Keep the charge on each site fixed while the repulsion between the electrons is switched on, and the external potential has to change all the way. In density-functional theory this is the adiabatic connection: a coupling $\lambda$ scales the repulsion from 0 (Kohn-Sham electrons) to 1 (real ones), and the potential $v_\lambda$ is whatever holds the density still. Here the path is solved exactly for a model with two electrons, two sites, hopping $t=2$ eV and a repulsion $U_0=8$ eV that acts only on a shared site. From two points in the lower panel one can estimate how strongly correlation alone pushes charge between the sites.

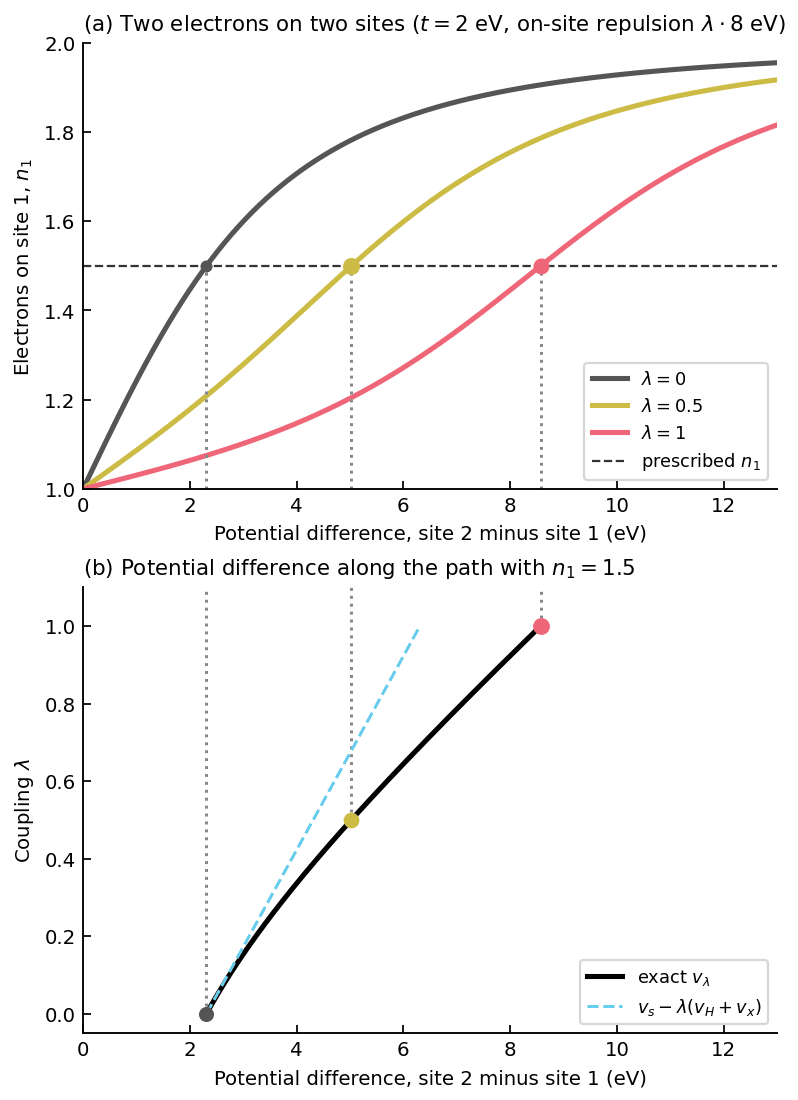

**What the horizontal gap means**

In panel (a), follow the dashed line at $n_1=1.5$ from curve to curve. Each crossing gives the potential difference that holds one and a half electrons on site 1 at that coupling. The dotted lines carry the crossings down to panel (b), where they lie on the black path.

The light blue line starts at the Kohn-Sham potential $v_s$ and subtracts, in proportion to $\lambda$, the Hartree potential $v_H$ and the exchange potential $v_x$. For this pair of electrons with opposite spins, their sum on a site is $U_0n/2$, the repulsion from the one other electron. That gives 6 eV on site 1 and 2 eV on site 2, so the external potential difference must grow by 4 eV to compensate. You can check this between the foot and the top of the blue line.

At $\lambda=1$, whatever separates black from blue is the correlation potential $v_c$.

**Reading**

At the height $\lambda=1$:

- black path: $8.6\pm0.1$ eV
- blue line: $6.3\pm0.1$ eV

The external potential is $v_s-v_H-v_x-v_c$, so, taking site 2 minus site 1,

$$\Delta v_c = 6.3-8.6=-2.3\ \text{eV}.$$

If both reading errors conspire, the result is off by 0.2 eV:

$$v_c(1)-v_c(2)=2.3\pm0.2\ \text{eV}.$$

The correlation potential is higher on the fuller site. It pushes charge towards the emptier one, in the same direction as the Hartree and exchange terms together, and with more than half their strength.

**From a potential to an energy**

A potential in this theory is the derivative of an energy with respect to the density. The gap therefore also says how the correlation energy $E_c$ responds when charge moves from site 2 to site 1:

$$\frac{dE_c}{dn_1}=+2.3\pm0.2\ \text{eV per electron}.$$

Moving 0.02 electrons onto site 1 raises $E_c$ by about $0.02\times2.3\approx0.05$ eV. Since $E_c$ is negative, it shrinks in size. The reason lies at the end of the density scale: with $n_1=2$ both electrons are on site 1, they have no way to avoid each other, and $E_c=0$. A more even density leaves them room to keep apart, and the correlation potential favours it.

**What the 2.3 eV does to the density**

The two panels share their horizontal axis, so the estimate can be turned into charge. Suppose the external potential were built from the blue line alone, with correlation left out. Go straight up from the top of that line to the salmon curve in panel (a), which describes the fully interacting electrons, and read $n_1$ there.

Compare its excess over 1 with the half electron that was prescribed. Roughly two fifths of the excess is gone. An error of 0.1 eV in placing the vertical line hardly matters, because it moves $n_1$ by less than 0.01.

This gives the density condition a concrete meaning. Near $\lambda=0$ the two paths in panel (b) run together, and the Hartree and exchange terms suffice to hold the charge in place. Further up, each extra bit of horizontal distance is the additional pull towards site 1 needed because correlated electrons would otherwise spread more evenly.